## The belly orbit of copper at 10 T

**Problem.** Model the belly orbit of copper as the equator $k_z=0$ of a spherical Fermi surface. Assume an fcc lattice with cube edge $a$ = 0.36 nm, one conduction electron per atom, and $E=\hbar^2k^2/2m$ with the free-electron mass $m$ = 9.11 × 10⁻³¹ kg; the numerical results belong to this model. The field is $\mathbf B=B\hat{\mathbf z}$ with $B$ = 10 T, and $\hbar/e$ = 658 T nm², with $e$ = 1.60 × 10⁻¹⁹ C. Relate the real-space orbit to the k-orbit for a general band, then find the belly orbit's radius, area, period and sense.

### Solution, in margin comments

**Premises.** A wave packet of charge $-e$ stays in one band, without collisions, electric field, Berry curvature or Zeeman energy. In a uniform, static field,

$$\hbar\dot{\mathbf k}=-e\,\mathbf v\times\mathbf B,\qquad \mathbf v=\dot{\mathbf r}=\frac1\hbar\nabla_{\mathbf k}E .$$

With $l^2=\hbar/eB$ this becomes

$$\dot{\mathbf k}=\hat{\mathbf z}\times\mathbf v/l^2. \tag{1}$$

Senses of rotation are viewed with $\mathbf B$ pointing at the reader.

**Why the k-orbit is a plane section.** By (1), $\dot{\mathbf k}$ is perpendicular to both $\hat{\mathbf z}$ and $\mathbf v$. Hence $\dot k_z=0$ and $\dot E=\hbar\mathbf v\cdot\dot{\mathbf k}=0$: the orbit follows the cut of a constant-energy surface by a plane normal to $\mathbf B$.

**Why "projected".** Crossing (1) with $\hat{\mathbf z}$ gives

$$l^2\,\dot{\mathbf k}\times\hat{\mathbf z}=\mathbf v-v_z\hat{\mathbf z}=\mathbf v_\perp .$$

The component $v_z$ drops out, so this relation fixes the motion across the field and leaves $z(t)$ to follow from $\int v_z\,dt$.

**Which way the quarter turn goes.** Integrating, with constants $X$ and $Y$,

$$x-X=l^2k_y,\qquad y-Y=-l^2k_x. \tag{2}$$

The direction $+k_x$ maps onto $-y$: the k-orbit is turned clockwise by a right angle and scaled by $l^2$.

**Why the fourth power.** The Jacobian of (2) is $+l^4$. A closed k-orbit of area $A_k$ therefore has a closed projection of area

$$A_r=l^4A_k, \tag{3}$$

and the positive sign means that both are traversed in the same sense.

**Why hole orbits run backward.** Take a simple closed contour on which $\mathbf v_\perp\neq0$. On an electron orbit the energy rises outward, so $\mathbf v_\perp$ points outward and $\hat{\mathbf z}\times\mathbf v$ runs counterclockwise. On a hole orbit the energy falls outward, so the motion is clockwise. The charge in (1) is $-e$ in both cases; the gradient makes the difference.

**The size in k-space.** Four atoms per cube and two spin states give $4/a^3=k_F^3/3\pi^2$, so

$k_F=(12\pi^2)^{1/3}/a$ = 13.6 nm⁻¹ and $A_k=\pi k_F^2$ = 585 nm⁻².

**The size in real space.** Here $l^2$ = (658 T nm²)/(10 T) = 65.8 nm². On the equator $v_z=0$, so the path itself is a circle. By (2) and (3),

$r_c=l^2k_F$ = (65.8 nm²)(13.6 nm⁻¹) = **898 nm**,

$A_r$ = (4330 nm⁴)(585 nm⁻²) = **2.53 × 10⁶ nm²**.

**Period and sense.** The speed is $v_F=\hbar k_F/m$ = 1.58 × 10⁶ m/s. By (1), the circumference $2\pi k_F$ is covered at the rate $v_F/l^2$, in the time

$\tau=2\pi k_Fl^2/v_F=2\pi m/eB$ = **3.57 × 10⁻¹² s**.

The energy rises outward, so the model's belly orbit is an electron orbit and runs **counterclockwise** in both spaces.

The quarter turn (2) carries the k-orbit $k_x=k_F\cos(2\pi t/\tau)$, $k_y=k_F\sin(2\pi t/\tau)$ into the real-space coordinates plotted here at $B$ = 10 T over one period, $\tau$ = 3.57 ps. The electron starts with $\mathbf k$ along $+k_x$, and hence at a distance $r_c$ = 898 nm from the centre along $-y$. Both coordinates oscillate with amplitude $r_c$, and $x-X$ peaks a quarter period before $y-Y$, which is the counterclockwise sense.

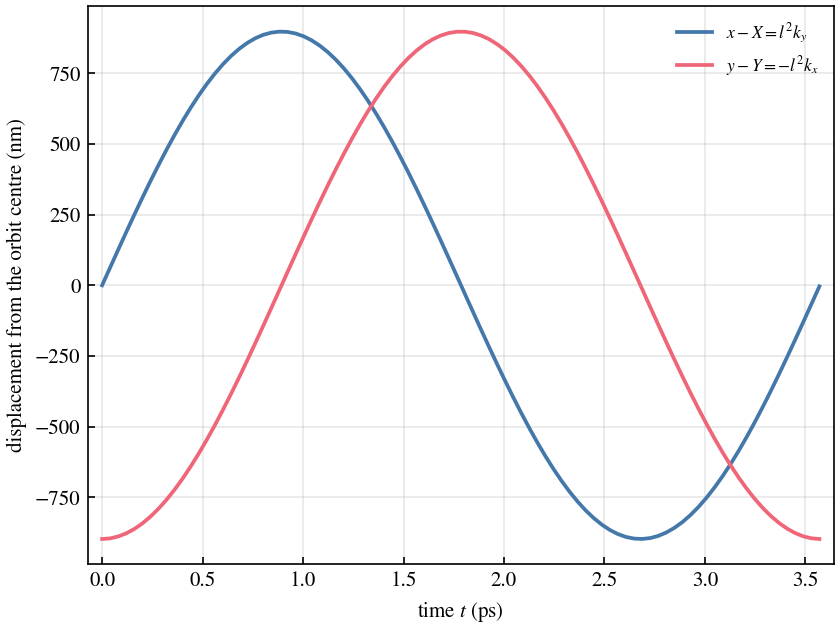

